# The worst read path when cells share sense amplifiers

## 1. The model

An SRAM array has $A$ sense amplifiers, each serving $K$ cells. Amplifier $i$ has an input-referred offset $s_aX_i$, and cell $j$ on that amplifier falls short of the nominal bitline signal by $s_cY_{ij}$. All $X_i$ and $Y_{ij}$ are independent standard normal variables. The spreads $s_a$ and $s_c$ are positive voltages, held fixed when $A$ or $K$ changes. One data polarity is read, and positive values work against the read.

A read path, meaning one cell with its amplifier, fails when its sum exceeds the nominal signal $m$. The array therefore fails when $m$ is exceeded by the worst sum

$$M=\max_{i,j}\,(s_aX_i+s_cY_{ij}).$$

Write $\varphi$ for the standard normal density, $\Phi$ for its distribution function and $Q=1-\Phi$ for its upper tail. Define

$$s^2=s_a^2+s_c^2,\qquad r=\frac{s_c}{s_a},\qquad \rho=\frac{s_a^2}{s^2}.$$

A single path has spread $s$ and fails with probability $p=Q(m/s)$. Two paths on the same amplifier have correlation $\rho$.

> **Predict.** The $AK$ paths are correlated. Which parts of the array are independent, so that their probabilities of passing can be multiplied?

The $A$ groups, each made of one amplifier and its cells, are independent. Given $X=x$, a group passes when all its cells lie below $y=(m-s_ax)/s_c$. The failure probabilities $q$ of a group and $\delta$ of the array are thus

$$q=\int_{-\infty}^{\infty}\varphi(x)\left[1-\Phi(y)^K\right]dx,\qquad \delta=1-(1-q)^A.\tag{1}$$

Alternatively, condition on the largest cell variable $Z$ of the group, whose density is $K\varphi\,\Phi^{K-1}$. With $\mathrm E$ denoting the mean,

$$q=\mathrm E\left[Q(m/s_a-rZ)\right].\tag{2}$$

From here on, $m$ is the signal required for a prescribed $\delta$. The choice $\delta=1/2$ makes it the median of $M$.

## 2. Dimensional analysis

> **Predict.** The required signal depends on $s_a$, $s_c$, $A$, $K$ and $\delta$. How many dimensionless parameters remain?

Three remain. Multiplying both spreads by a common factor multiplies $M$ by that factor, so the voltages enter $m/s_a$ through $r$. By (1), $A$ and $\delta$ enter through the single combination $q=1-(1-\delta)^{1/A}$. Hence

$$m=s_a\,f(r,L,\ell),\qquad L=-\ln q,\qquad \ell=\ln K.\tag{3}$$

For large $A$ at fixed $\delta$, $L=\ln A-\ln[-\ln(1-\delta)]+O(1/A)$, and for small $\delta$ this becomes $L\approx\ln(A/\delta)$. Doubling the number of amplifiers then has the same effect as halving the allowed failure probability.

To convert a logarithm into a number of standard deviations, define $T(\lambda)$ by $Q(T)=e^{-\lambda}$. The tail expansion $Q(T)=[\varphi(T)/T][1+O(T^{-2})]$ gives $T^2=2\lambda-\ln(2\pi T^2)+O(T^{-2})$. Replacing $T^2$ in the logarithm by its leading term and taking the root yields, for large $\lambda$,

$$T(\lambda)=\sqrt{2\lambda}-\frac{\ln(4\pi\lambda)}{2\sqrt{2\lambda}}+o(\lambda^{-1/2}),\qquad T'(\lambda)\approx\frac1{\sqrt{2\lambda}}.\tag{4}$$

## 3. The leading term

Let $L$ and $\ell$ grow at a fixed ratio, with $r$ fixed. The bracket in (1) lies between $(1-1/e)\min(1,KQ(y))$ and $\min(1,KQ(y))$. To leading order in the exponent, the integrand for $y\ge0$ is therefore $e^{-I}$, with

$$I=\tfrac12x^2+\max\left(0,\tfrac12y^2-\ell\right).$$

By Laplace's method, $L$ equals at leading order the smallest $I$ on the line $s_ax+s_cy=m$. Equivalently, $m$ is the largest value of $s_ax+s_cy$ that satisfies $I\le L$. This inequality splits into two:

$$x^2\le2L,\qquad x^2+y^2\le2(L+\ell).\tag{5}$$

With $L\approx\ln A$, the first says that there are enough amplifiers for one of them to reach $x$. The second says that there are enough paths for one of them to reach $x$ and $y$ together.

> **Predict.** The allowed region is a disc cut by a vertical line. Where does the largest sum lie, and what happens to that point as $s_a$ grows?

On the uncut disc, the Cauchy–Schwarz inequality puts the maximum at $(x,y)=\sqrt{2(L+\ell)}\,(s_a,s_c)/s$. This point satisfies the first constraint if $\rho(L+\ell)\le L$. For larger $\rho$ it is cut off. The sum increases along the arc toward the lost point, so the best allowed point is the corner $(\sqrt{2L},\sqrt{2\ell})$. The condition on $\rho$ rearranges to $r\ge r_c$, and the leading term is

$$m_0=\begin{cases}s\sqrt{2(L+\ell)},&r\ge r_c,\\ s_a\sqrt{2L}+s_c\sqrt{2\ell},&r<r_c,\end{cases}\qquad r_c=\sqrt{\frac{\ell}{L}}.\tag{6}$$

Call the first case the isolated branch and the second the clustered branch. At any fixed $\delta$ between 0 and 1, $L/\ln A\to1$, so every fixed quantile of $M$ has the same leading term:

$$M\simeq\begin{cases}\sqrt{2(s_a^2+s_c^2)\ln(AK)},&\dfrac{s_a^2}{s_a^2+s_c^2}\le\dfrac{\ln A}{\ln(AK)},\\ s_a\sqrt{2\ln A}+s_c\sqrt{2\ln K},&\text{otherwise.}\end{cases}\tag{7}$$

The sign $\simeq$ means that the ratio of the two sides tends to 1 in probability as $\ln A$ and $\ln K$ grow in proportion. The first line is the leading term for $AK$ independent paths. The second adds the worst of $A$ amplifiers to the worst of the $K$ cells attached to it.

## 4. Where the crossovers lie

> **Predict.** Start on the clustered branch. Which change can carry the array to the isolated branch: more cells per amplifier, more amplifiers, or a smaller $\delta$?

The clustered condition is $\ell>r^2L$. More cells strengthen it, while more amplifiers or a smaller $\delta$ raise $L$ and eventually break it. With $q_*=K^{-1/r^2}$, solving for each parameter in turn gives these boundaries.

| Parameter varied | Clustered branch holds for |
|---|---|
| Spread ratio | $r<r_c=\sqrt{\ell/L}$ |
| Cells per amplifier | $K>K_*=e^{r^2L}$ |
| Amplifiers | $A<A_*=\ln(1-\delta)/\ln(1-q_*)$ |
| Array failure probability | $\delta>\delta_*=1-(1-q_*)^A$ |

To see how the branches join, introduce angles by $\tan\alpha=r$ and $\tan\alpha_c=r_c$. Then $s_a=s\cos\alpha$ and $s_c=s\sin\alpha$, while $\sqrt L$ and $\sqrt\ell$ are $\sqrt{L+\ell}$ times $\cos\alpha_c$ and $\sin\alpha_c$. The clustered expression becomes

$$m_0=s\sqrt{2(L+\ell)}\,\cos(\alpha_c-\alpha).\tag{8}$$

Sharing thus lowers the leading term by the fraction $1-\cos(\alpha_c-\alpha)\approx\tfrac12(\alpha_c-\alpha)^2$ just inside the clustered branch. The value and slope of $m_0$ are continuous at the crossover, and its second derivative jumps.

The branches also scale differently. On the isolated branch, $\partial m_0/\partial\ell=\partial m_0/\partial L$. On the clustered branch these derivatives are $s_c/\sqrt{2\ell}$ and $s_a/\sqrt{2L}$, and their ratio is

$$\theta=\frac{r}{r_c}<1.$$

There a small fractional increase in cells per amplifier costs $\theta$ times as much signal as the same fractional increase in amplifiers.

## 5. How wide the crossover is

> **Predict.** A group contains on average $Kp$ failing paths. Is its failure probability $q$ larger or smaller than $Kp$?

It cannot be larger, because a group with several failing paths counts once. A group fails when the path through its largest cell fails. Each of the $K$ cells is equally likely to be that cell, so

$$q=Kp\,\eta,\qquad \eta=\mathrm E\left[\Phi(Y)^{K-1}\mid\text{the path fails}\right].$$

Here $\eta$ is the probability that the cell of a failing path is the largest in its group. Its inverse, $Kp/q$, is the mean number of failing paths in a failing group. Since $q\ge p$, we have $1/K\le\eta\le1$. Solving $p=Q(m/s)$ for $m$ gives, for all values of the parameters,

$$m=s\,T(L+\ell+\ln\eta),\qquad s\,T(L)\le m\le s\,T(L+\ell).\tag{9}$$

Now evaluate $\eta$ in the limit of Section 3, writing $\tau=m/s$ and $b=T(\ell)$. Given that a path has the sum $s\tau'$, its cell variable is normal with mean $\tau'\sin\alpha$ and standard deviation $\cos\alpha$. For a failing path, the excess $\tau'-\tau$ is asymptotically exponential with mean $1/\tau$, which tends to zero.

The tail expansion also gives $KQ(b+g/b)\to e^{-g}$ at fixed $g$. The factor $\Phi(Y)^{K-1}$ therefore rises from 0 to 1 within a distance of order $1/b$ of $b$, and it becomes a step. The mean of that step is

$$\eta\approx\Phi(z),\qquad z=\frac{\tau\sin\alpha-b}{\cos\alpha}.\tag{10}$$

Near the crossover, the leading terms of $\tau$ and $b$ give $z\approx\sqrt{2(L+\ell)}\,(\alpha-\alpha_c)$. The crossover thus has the angular width

$$\Delta\alpha=\frac1{\sqrt{2(L+\ell)}}.$$

At fixed $r>r_c$, $\eta\to1$, and a failing group contains one failing path. At fixed $r<r_c$, $\eta\to0$, and the mean number of failing paths in a failing group grows without bound.

## 6. Corrections on each branch

On the isolated branch, setting $\eta\to1$ in (9) and using (4) gives

$$m=s\left[\sqrt{2(L+\ell)}-\frac{\ln[4\pi(L+\ell)]}{2\sqrt{2(L+\ell)}}+o(L^{-1/2})\right].\tag{11}$$

The relative correction is negative and of order $(\ln L)/L$. At $r=r_c$, (10) gives $\eta\to1/2$, which lowers $m$ by a further $s\ln2/\sqrt{2(L+\ell)}$.

> **Predict.** On the clustered branch, a first guess is $s_aT(L)+s_cT(\ell)$. An amplifier slightly better than the worst may hold an unusually bad cell. Which way does this shift $m$, and what should happen to the shift as $r$ approaches $r_c$?

Write $Z=b+G/b$. The limit $KQ(b+g/b)\to e^{-g}$ shows that $G$ acquires the Gumbel distribution function $\exp(-e^{-g})$. Put $m=s_aw+s_cb$, so that (2) reads $q=\mathrm E[Q(w-rG/b)]$. For large $w$, the ratio $Q(w-rG/b)/Q(w)$ tends to $e^{\theta G}$, because $rw/b\to r/r_c=\theta$.

The concavity of $\ln Q$ bounds this ratio by an exponential whose rate tends to $\theta$, and it bounds the upper tail of $G$ by $e^{-g}$. For $\theta<1$ the limit can therefore be taken inside the mean. The substitution $\xi=e^{-g}$ gives

$$\frac{q}{Q(w)}\to\int_0^\infty\xi^{-\theta}e^{-\xi}\,d\xi=\Gamma(1-\theta).$$

Thus $w\approx T(L+\ln\Gamma(1-\theta))$, and the slope in (4) yields

$$m=s_aT(L)+s_cT(\ell)+\frac{s_a\ln\Gamma(1-\theta)}{\sqrt{2L}}+o(s_aL^{-1/2}).\tag{12}$$

This expansion holds at fixed $\theta<1$, where the shift is positive. The term containing $\Gamma$ diverges as $\theta\to1$, whereas the shift of $m$ stays finite by (9), so the expansion fails at the crossover $r=r_c$. The two terms containing $T$ carry the negative logarithmic corrections of (4).

## 7. Small and large spread ratio

The expansions of this section keep $K$ and $q$ fixed, so they need no large logarithms.

> **Predict.** Adding spreads in quadrature suggests that a small cell spread changes $m$ at order $s_c^2$. Does that survive when $K>1$?

It does not, because the largest of several cells has a positive mean. Let $\mu$ and $v$ be the mean and variance of $Z$, and put $w'=m/s_a-r\mu$. Expand (2) in $r(Z-\mu)$, using $Q''(w')=w'\varphi(w')$:

$$q=Q(w')+\tfrac12r^2v\,w'\varphi(w')+O(r^3).$$

At zeroth order $w'=T(L)$. A displacement of $w'$ changes $Q$ by $-\varphi$ times that displacement, so cancelling the second term takes $w'-T(L)=\tfrac12r^2vT(L)$. For small $r$, therefore,

$$m=s_aT(L)+s_c\mu+\frac{s_c^2}{2s_a}\,v\,T(L)+O(s_ar^3).\tag{13}$$

The leading correction is linear in $s_c$ and independent of $A$ and $\delta$.

> **Predict.** In the opposite limit, is the leading correction linear in $s_a$?

It is quadratic, because each group has a single offset with zero mean. Let $H=\Phi^K$. Equation (1) gives $1-q=\mathrm E[H(m/s_c-X/r)]$, which expands to $H+H''/(2r^2)+O(r^{-4})$ at the argument $m/s_c$. Define $t$ by $H(t)=1-q$. The argument must move from $t$ by $-H''/(2r^2H')$, and $H''/H'=(K-1)\varphi/\Phi-t$. For large $r$, therefore,

$$m=s_ct+\frac{s_a^2}{2s_c}\left[t-(K-1)\frac{\varphi(t)}{\Phi(t)}\right]+O(s_cr^{-4}).\tag{14}$$

Independent paths would require $st=s_ct+s_a^2t/(2s_c)+\dots$, so the second term in the bracket is the reduction due to sharing.

## 8. Small and large counts

With $K=1$, $\eta=1$ and $m=sT(L)$ for every $r$. Then $\mu=0$, $v=1$ and $t=T(L)$, so (13) and (14) become the two expansions of that result. With $A=1$, $q=\delta$. For the median of that single group $T(L)=0$, and (13) reduces to $m=s_c\mu+O(s_ar^3)$.

For large $K$ at fixed $L$ and $r$, the fluctuation $G/b$ of the largest cell shrinks, and its mean supplies the first correction. The limiting mean of $G$ is the derivative of $\Gamma(1-\theta)$ at $\theta=0$, which is Euler's constant $\gamma$. Hence

$$m=s_aT(L)+s_c\left(b+\frac\gamma b\right)+o(s_c/b).$$

> **Predict.** Now hold $K$ and $r$ fixed and let $L$ grow, through more amplifiers or rarer failures. Which bound in (9) does $m$ approach?

It approaches the upper bound. Let $Y$ belong to a path with sum $s\tau'$, and let $Y'$ be another cell of its group. The difference $Y-Y'$ is normal with mean $\tau'\sqrt{1-\rho}$ and variance $1+\rho$. The other cell is the larger with probability $Q(\kappa\tau')$, where $\kappa^2=(1-\rho)/(1+\rho)$.

Averaging over the exponential excess $\tau'-\tau$ multiplies $Q(\kappa\tau)$ by $1/(1+\kappa^2)=(1+\rho)/2$. These reversals occur near $Y=\tau\sqrt{1-\rho}/(1+\rho)$, which grows with $\tau$, so the chance that a third cell also exceeds $Y$ vanishes. The $K-1$ contributions then add:

$$1-\eta\approx(K-1)\frac{1+\rho}{2}\,Q(\kappa\tau),\qquad m\approx s\left[T(L+\ell)-\frac{1-\eta}{\tau}\right].\tag{15}$$

A large amplifier offset makes $\rho$ close to 1 and $\kappa$ small, which slows this approach.

## 9. A large-offset amplifier on short bitlines

Take $A$ = 1024 amplifiers, each on a bitline of $K$ = 16 cells. Assume the model spreads $s_a$ = 20 mV and $s_c$ = 8 mV; all the voltages below are results of this model. They give $s$ = 21.5 mV and $r$ = 0.400.

> **Predict.** Here $\rho$ = 0.862 and $\ln A/\ln(AK)$ = 0.714. Which line of (7) applies? Will the choice of line or the logarithmic correction matter more for the median?

The second line applies and gives 93.3 mV, whereas the first would give 94.9 mV. Solving (2) numerically gives a median of 79.9 mV. The leading term (7) exceeds it by 17 percent, a larger gap than that between the two lines. The corrected form (12), with $\theta$ = 0.649 and $b$ = 1.53, gives 81.2 mV.

For the median, the boundaries are $r_c$ = 0.616, $K_*$ = 3.21 and $A_*$ = 2.33 × 10⁷. The short bitline is therefore still long enough to lie on the clustered branch. At the given $A$ and $K$, the array changes branch at $\delta_*$ = 3.05 × 10⁻⁵.

The table follows the array across that boundary. Integration over the density of $Z$ gives $\mu$ = 1.77 and $v$ = 0.295 for use in (13). The last two rows use the numerical value of $m$, with $b=T(\ell)$ in (10).

| Quantity | $\delta=1/2$ | $\delta$ = 0.001 | $\delta$ = 1 × 10⁻⁶ |
|---|---|---|---|
| $L$ | 7.30 | 13.8 | 20.7 |
| $r_c$ | 0.616 | 0.448 | 0.366 |
| Branch | clustered | clustered | isolated |
| $(\alpha-\alpha_c)/\Delta\alpha$ | -0.77 | -0.23 | 0.21 |
| Leading term (6), mV | 95.2 | 124.1 | 147.7 |
| Upper bound (9), mV | 84.7 | 114.0 | 138.7 |
| Small-$r$ form (13), mV | 79.7 | 111.5 | 137.0 |
| Numerical $m$ from (2), mV | 79.9 | 111.9 | 137.7 |
| $\eta=q/(Kp)$ | 0.40 | 0.60 | 0.74 |
| $\Phi(z)$ from (10) | 0.43 | 0.66 | 0.82 |

All three columns lie within one width of the crossover. Accordingly, the mean number of failing paths in a failing group changes gradually, from 2.5 in the first column to 1.3 in the last. The distance of $m$ below the upper bound shrinks from 4.8 mV to 1.0 mV. The small-$r$ form, which keeps the mean and variance of the largest cell at the actual $K$, deviates from the numerical $m$ by at most 0.49 percent in these three columns.

> **Predict.** Three changes are available: halve $s_a$, halve $s_c$, or regroup the same cells onto half as many amplifiers at unchanged spreads. Which lowers the median most, and does regrouping help at all?

In (13), the amplifier term contributes 64.1 mV to the median and the linear cell term 14.1 mV, which points to $s_a$. Solving (2) confirms it: halving $s_a$ gives 49.7 mV, and halving $s_c$ gives 71.5 mV. Regrouping raises $\ell$ by $\ln2$ and lowers $L$ by nearly the same amount, so with $\theta<1$ it lowers the leading term. The median falls from 79.9 mV to 77.8 mV, the smallest gain of the three.

The median in units of the single-path spread, $m/s$, is plotted against $r$ for $A$ = 1024 and $K$ = 16, with numerical points for halved $s_c$, the original array and halved $s_a$, from left to right. The leading term (6) rises along the clustered branch and is flat beyond $r_c$ = 0.616, but it lies well above all three points. The numerical values climb from near the middle of the range allowed by (9) toward its upper bound, and the small-$r$ form (13), which starts on the lower bound, follows them closely and falls slightly short at $r$ = 0.8.

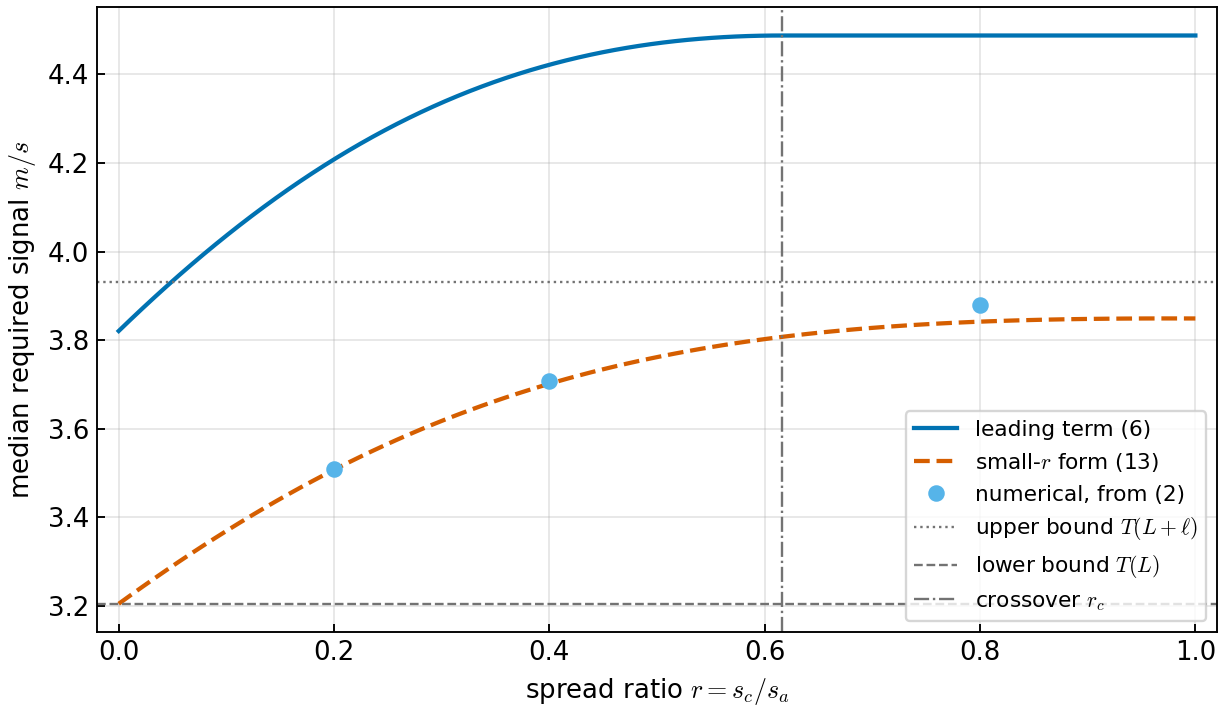

